The t₂g interaction in terms of N, S and L, and its multiplets

Problem

Electrons occupy the three t₂g orbitals of a d shell and interact through a spin-independent, rotationally invariant pair potential.

(a) Reduce the interaction to its independent matrix elements.
(b) Express it through the electron number N, the total spin S and an effective orbital angular momentum L.
(c) Find all multiplets with their energies and degeneracies.
(d) Check the spectrum without using the result of (b).
(e) Find the chemical potential of particle-hole symmetry.
(f) Find the charge gap at each filling.
(g) Evaluate the results for a model of Ru⁴⁺ in Ca₂RuO₄.

Premises and conventions

1. The orbitals are φ₁ = yz f(r), φ₂ = zx f(r) and φ₃ = xy f(r), with one real radial function f that normalises them. The state space is the Fock space of these three orbitals with two spin directions, of dimension 2⁶ = 64. The e_g orbitals and all other shells are excluded from it.

2. The three orbitals have the same one-electron energy, taken as zero. The model contains no spin-orbit coupling and no hopping to other sites.

3. The pair potential V is real, independent of spin, and a function of the distance |r − r′| alone. The exchange integral J defined below is taken to be positive.

4. Angular momenta are in units of ħ. The symbols S² and L² denote operators, with eigenvalues S(S + 1) and L(L + 1). The indices a, b, p, q label orbitals, σ and ρ label spin directions, and k labels Cartesian components. A sum without limits runs over all orbital and spin indices in its summand.

The operator d†_aσ creates an electron in orbital a with spin σ, and the operators obey the canonical anticommutation relations. Write n_aσ = d†_aσ d_aσ, n_a = n_a↑ + n_a↓ and N = Σ n_a. The interaction is

H = (1/2) Σ (ab|pq) d†_aσ d†_pσ′ d_qσ′ d_bσ,   (1)

(ab|pq) = ∫∫ φ_a(r) φ_b(r) V(|r − r′|) φ_p(r′) φ_q(r′) d³r d³r′.   (2)

Solution

(a) Independent matrix elements

Step 1. Reflections. Let orbital a occur ν_a times in the integral (2), so that ν₁ + ν₂ + ν₃ = 4. Reflecting x → −x for both electrons leaves V and φ₁ unchanged and reverses the signs of φ₂ and φ₃. The integral therefore vanishes unless ν₂ + ν₃ is even, that is, unless ν₁ is even. The reflections of y and z give the same condition for ν₂ and ν₃. In a nonzero element the four indices are thus equal in pairs.

Step 2. Permutations. Permuting x, y and z leaves V unchanged and permutes the three orbitals in all possible ways. The surviving elements are then independent of which orbital, or which pair a ≠ b, is chosen:

U = (aa|aa),   U′ = (aa|bb),   J = (ab|ba) = (ab|ab).

The exchange element (ab|ba) equals the pair-hopping element (ab|ab) because the orbitals are real.

Step 3. Rotation about z. A rotation through an angle θ turns φ₁ into φ₁ cos θ + φ₂ sin θ. Since V is rotationally invariant, the rotated orbital has the same intra-orbital integral U. Its density is

φ₁² cos²θ + φ₂² sin²θ + 2φ₁φ₂ sin θ cos θ.

Insert this density for both electrons in (2) and drop the elements that vanish by Step 1:

U = (cos⁴θ + sin⁴θ) U + 2 sin²θ cos²θ (U′ + 2J).

Because cos⁴θ + sin⁴θ = 1 − 2 sin²θ cos²θ, this holds for all θ if and only if

U′ = U − 2J.   (3)

All the matrix elements are now contained in one formula,

(ab|pq) = U′ δ_ab δ_pq + J δ_aq δ_bp + J δ_ap δ_bq.   (4)

For two different pairs of indices, (4) gives U′, J or J. For four equal indices it gives U′ + 2J, which is U by (3).

Step 4. Explicit form. Insert the elements of Step 2 in (1), and separate the exchange terms with equal spins from those with opposite spins. The result is the Kanamori Hamiltonian

H = U Σ_a n_a↑ n_a↓ + U′ Σ_(a<b) n_a n_b − J Σ_(a<b) Σ_σ n_aσ n_bσ
    − J Σ_(a≠b) d†_a↑ d_a↓ d†_b↓ d_b↑ + J Σ_(a≠b) d†_a↑ d†_a↓ d_b↓ d_b↑.   (5)

Each of the two minus signs comes from an odd number of interchanges of fermion operators. The fourth term exchanges the spins of two orbitals, and the fifth moves a pair from one orbital to another.

(b) The Hamiltonian in N, S and L

Step 5. Three quartic operators. Inserting (4) in (1) gives

H = (U′/2) D + (J/2) X + (J/2) P,   (6)

where

D = Σ d†_aσ d†_bσ′ d_bσ′ d_aσ,
X = Σ d†_aσ d†_bσ′ d_aσ′ d_bσ,
P = Σ d†_aσ d†_aσ′ d_bσ′ d_bσ.

Step 6. A product rule. Let α, β, γ, η label the six spin-orbitals. For a 6 × 6 matrix A define the one-body operator O[A] = Σ A_αβ d†_α d_β. In the product of two such operators use d_β d†_γ = δ_βγ − d†_γ d_β, and then interchange the two annihilators:

O[A] O[B] = O[AB] + Σ A_αβ B_γη d†_α d†_γ d_η d_β.   (7)

The quartic term is symmetric in A and B, since interchanging both the creators and the annihilators gives two minus signs. It cancels in the commutator, so the commutator of O[A] and O[B] is O[AB − BA].

With A and B equal to the unit matrix, (7) reads N² = N + D. Hence

D = N(N − 1).   (8)

Step 7. Spin. With the Pauli matrices τ_k define

S_k = (1/2) Σ (τ_k)_σρ d†_aσ d_aρ.

The Pauli matrices satisfy Σ_k τ_k² = 3 and the completeness relation

Σ_k (τ_k)_σρ (τ_k)_σ′ρ′ = 2 δ_σρ′ δ_ρσ′ − δ_σρ δ_σ′ρ′.

Apply (7) to each S_k² and sum over k:

S² = (3/4) N + (1/2) Σ d†_aσ d†_bσ′ d_bσ d_aσ′ − D/4.

Interchanging the two annihilators turns the remaining sum into −X. Solving for X and using (8),

X = (3/2) N − N(N − 1)/2 − 2S².   (9)

Step 8. Orbital angular momentum. With the Levi-Civita symbol define

(ℓ_k)_ab = −i ε_kab,   L_k = Σ (ℓ_k)_ab d†_aσ d_bσ.

The matrices ℓ_k obey [ℓ₁, ℓ₂] = iℓ₃ with its cyclic permutations, and Σ_k ℓ_k² = 2. They represent an angular momentum 1. By Step 6 the L_k obey the angular momentum algebra as well. They commute with N and with every S_k, because the orbital and spin matrices act on different indices.

The operator −i(x ∂/∂y − y ∂/∂x) of the physical orbital angular momentum sends φ₁ to −iφ₂, φ₂ to iφ₁, and φ₃ to an e_g orbital. Its matrix within the shell is therefore −ℓ₃. By cyclic permutation, the physical orbital angular momentum projected on the t₂g shell is −L.

The contraction of two Levi-Civita symbols gives

Σ_k (ℓ_k)_ab (ℓ_k)_pq = δ_aq δ_bp − δ_ap δ_bq.

These are the two index patterns that produced X and P in (6). Applying (7) to each L_k² and summing over k therefore gives L² = 2N + X − P, or

P = 2N + X − L².   (10)

Step 9. Assembly. Put (8) and (10) into (6):

H = U′ N(N − 1)/2 + JX + JN − (J/2) L².

Eliminate X with (9):

H = (U′ − J) N(N − 1)/2 − 2J S² − (J/2) L² + (3/2 + 1) JN.

By (3), U′ − J = U − 3J. The result is

H = (U − 3J) N(N − 1)/2 − 2J S² − (J/2) L² + (5/2) JN.   (11)

Thus H commutes with N, with all components of S and with all components of L. A multiplet with quantum numbers N, S, L has (2S + 1)(2L + 1) states, all with the energy

E(N, S, L) = (U − 3J) N(N − 1)/2 − 2J S(S + 1) − (J/2) L(L + 1) + (5/2) JN.   (12)

(c) Multiplets

Step 10. Electrons of one spin direction. Take the orbital basis in which ℓ₃ has the eigenvalues 1, 0, −1. With zero or three electrons of a given spin there is a single state, so their orbital angular momentum is 0. With one or two electrons there are three states, with M_L = 1, 0, −1, so their orbital angular momentum is 1.

Step 11. Both spin directions. The states with N↑ up electrons and N↓ down electrons form the product of two such spaces. They have M_S = (N↑ − N↓)/2, and their values of L follow from the addition of the two orbital angular momenta. A multiplet of spin S contributes its L once at each M_S from −S to S. The multiplets of spin S are therefore those values of L that occur at M_S = S and are left after removing the values that occur at M_S = S + 1.

For N = 0 there is one state, with S = L = 0. For N = 1 there is one multiplet, with S = 1/2 and L = 1.

For N = 2, the sector (N↑, N↓) = (2, 0) has L = 1, which gives a multiplet with S = 1, L = 1. The sector (1, 1) couples 1 with 1 and contains L = 0, 1, 2. Removing L = 1 leaves two spin singlets, with L = 2 and L = 0.

For N = 3, the sector (3, 0) has L = 0, which gives S = 3/2, L = 0. The sector (2, 1) contains L = 0, 1, 2. Removing L = 0 leaves two spin doublets, with L = 2 and L = 1.

For N = 4, the sector (3, 1) has L = 1 and the sector (2, 2) contains L = 0, 1, 2, so the multiplets are those of N = 2. For N = 5, the sector (3, 2) gives S = 1/2, L = 1. For N = 6 there is one state, with S = L = 0.

Step 12. Energies. For N = 2, the terms of (12) that depend on N add up to U − 3J + 5J = U + 2J. The spin and orbital terms subtract 4J + J for (S, L) = (1, 1), 3J for (0, 2), and nothing for (0, 0).

For N = 3, the terms that depend on N add up to 3U − 9J + (15/2)J = 3U − (3/2)J. The spin and orbital terms subtract (15/2)J for (3/2, 0), (3/2)J + 3J for (1/2, 2), and (3/2)J + J for (1/2, 1).

For N = 4, the terms that depend on N add up to 6U − 8J, and the subtractions are those of N = 2. For N = 1 and N = 5 they add up to (5/2)J and 10U − (35/2)J, and the subtraction is (5/2)J. The full spectrum is:

N    S      L    States    Energy
0    0      0    1         0
1    1/2    1    6         0
2    1      1    9         U − 3J
2    0      2    5         U − J
2    0      0    1         U + 2J
3    3/2    0    4         3U − 9J
3    1/2    2    10        3U − 6J
3    1/2    1    6         3U − 4J
4    1      1    9         6U − 13J
4    0      2    5         6U − 11J
4    0      0    1         6U − 8J
5    1/2    1    6         10U − 20J
6    0      0    1         15U − 30J

The numbers of states for N = 0 to 6 are 1, 6, 15, 20, 15, 6, 1. These are the binomial coefficients for six spin-orbitals and add up to 64, so the list is complete.

Since J > 0, the lowest multiplet at each N has the largest spin, and at equal spin the larger L lies lower. Hund's first two rules thus hold in this model. The splittings at fixed N depend on J and not on U.

(d) Checks

Step 13. Two electrons, directly from (5). Put the electrons in different orbitals a < b. The two states with parallel spins have the energy U′ − J. The states d†_a↑ d†_b↓|0⟩ and d†_a↓ d†_b↑|0⟩, where |0⟩ is the empty shell, have the diagonal energy U′ and are coupled by −J. Their sum has the energy U′ − J and their difference U′ + J. The three orbital pairs thus give nine states at U′ − J = U − 3J and three at U′ + J = U − J.

The three states with a doubly occupied orbital have the diagonal energy U, and pair hopping couples each to the other two with the element J. Their symmetric sum has the energy U + 2J, and the two combinations orthogonal to it have U − J. The totals are nine states at U − 3J, five at U − J and one at U + 2J, as in the table.

Step 14. Mean energies. The diagonal elements of (5) in the occupation basis come from its first three terms. Of the 15 pairs of spin-orbitals, three cost U, six cost U′ and six cost U′ − J. The mean per pair is

(3U + 12U′ − 6J)/15 = U − 2J.

At fixed N every pair is occupied in the same number of basis states, so the mean energy is (U − 2J) N(N − 1)/2. For N = 3 this is 3U − 6J, and the table gives

[4(3U − 9J) + 10(3U − 6J) + 6(3U − 4J)]/20 = 3U − 6J.

For N = 4 it is 6U − 12J, and the table gives

[9(6U − 13J) + 5(6U − 11J) + (6U − 8J)]/15 = 6U − 12J.

(e) Particle-hole symmetry

Step 15. Transformation of N, S and L. The interchange d_aσ ↔ d†_aσ preserves the anticommutation relations and is therefore realised by a unitary transformation of the Fock space. It acts on a one-body operator as

O[A] → Σ A_αβ d_α d†_β = Tr A − O[Aᵀ],

where Aᵀ is the transpose. For the unit matrix this gives N → 6 − N. The matrices ℓ_k and τ₂ are antisymmetric, so the L_k and S₂ are unchanged. The matrices τ₁ and τ₃ are symmetric and traceless, so S₁ and S₃ change sign. Both S² and L² are invariant.

Step 16. Transformation of H. By (11), the change of H comes from the terms in N:

(U − 3J)[(6 − N)(5 − N) − N(N − 1)]/2 + (5/2)J(6 − 2N)
    = 5(U − 3J)(3 − N) + 5J(3 − N)
    = (5U − 10J)(3 − N).

With a chemical potential μ define K = H − μN. The term −μN changes by −2μ(3 − N), so

K → K + (5U − 10J − 2μ)(3 − N).   (13)

The operator K is invariant if and only if μ equals

μ₀ = 5U/2 − 5J.   (14)

At μ = μ₀ the grand canonical density operator, a function of K, is invariant too. Then ⟨N⟩ = 6 − ⟨N⟩, so ⟨N⟩ = 3 at every temperature.

(f) Charge gaps

Step 17. Let E₀(N) be the lowest energy with N electrons, and let μ_N = E₀(N) − E₀(N − 1) for N = 1 to 6. The table gives

μ₁ = 0,   μ₂ = U − 3J,   μ₃ = 2U − 6J,
μ₄ = 3U − 4J,   μ₅ = 4U − 7J,   μ₆ = 5U − 10J.

The charge gap Δ(N) is the least energy needed to transfer one electron between two uncoupled shells that each start in an N-electron ground state:

Δ(N) = E₀(N + 1) + E₀(N − 1) − 2E₀(N) = μ_(N+1) − μ_N.

Taking the differences,

Δ(3) = U + 2J,   Δ(N) = U − 3J for N = 1, 2, 4, 5.   (15)

At fixed U, the exchange J raises the gap of the half-filled shell and lowers it at the other four partial fillings.

For U > 3J all the gaps are positive, so μ_N increases with N. The quantity E₀(N) − μN changes by μ_N − μ when the Nth electron is added. The ground state of K therefore has N electrons for μ_N < μ < μ_(N+1). The centre of the window for N = 3 is (μ₃ + μ₄)/2 = 5U/2 − 5J, in agreement with (14).

(g) Numerical illustration: a model of Ru⁴⁺ in Ca₂RuO₄

The formal charges Ca²⁺ and O²⁻ make ruthenium Ru⁴⁺. Model this ion as a 4d⁴ configuration on a site of cubic symmetry, with all four electrons in a t₂g shell that obeys premises 1 to 4. Take the assumed parameters U = 2.5 eV and J = 0.4 eV. The numbers below belong to this model and are not measured properties of the compound.

Equation (3) gives U′ = 1.70 eV. The multiplets with N = 4 are:

S = 1, L = 1 (9 states): 6U − 13J = 9.80 eV
S = 0, L = 2 (5 states): 6U − 11J = 10.60 eV
S = 0, L = 0 (1 state): 6U − 8J = 11.80 eV

The ground multiplet is a spin triplet and an orbital triplet. The two spin singlets lie above it by 2J = 0.80 eV and 5J = 2.00 eV.

The lowest energies of the neighbouring charge states are E₀(3) = 3U − 9J = 3.90 eV and E₀(5) = 10U − 20J = 17.00 eV. Since U > 3J, Step 17 applies, and the shell holds four electrons in its ground state for μ between μ₄ = 5.90 eV and μ₅ = 7.20 eV. The particle-hole symmetric value μ₀ = 4.25 eV lies below this window, inside the window for three electrons, which extends from μ₃ = 2.60 eV to μ₄.

The charge gap of the model Ru⁴⁺ ion is the width of its window,

Δ(4) = U − 3J = 1.30 eV.

With the same U and J, the half-filled shell has Δ(3) = U + 2J = 3.30 eV, which is 2.54 times as large.

Step 17 is illustrated by plotting μ₁ to μ₆ against J at fixed U = 2.5 eV, with the model value J = 0.4 eV marked. Between the lines μ_N and μ_(N+1) the ground state has N electrons, and the vertical distance between them is the charge gap Δ(N). As J grows, the window of the half-filled shell widens as U + 2J, while the other four narrow as U − 3J and close at J = U/3, the right edge of the plot.

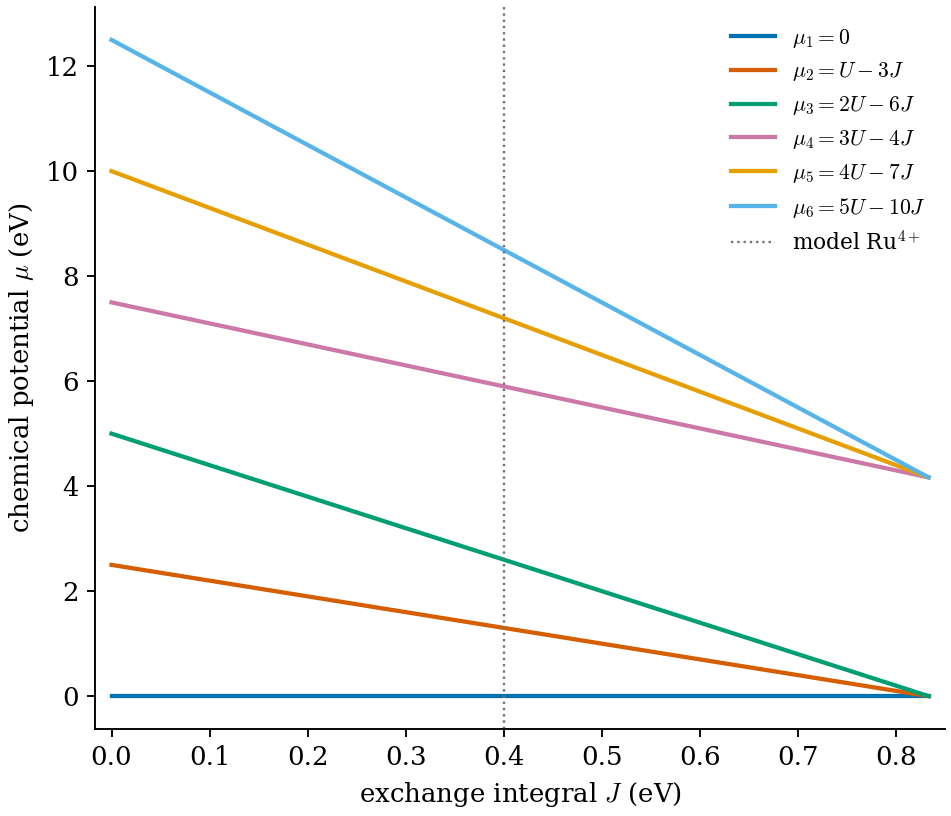

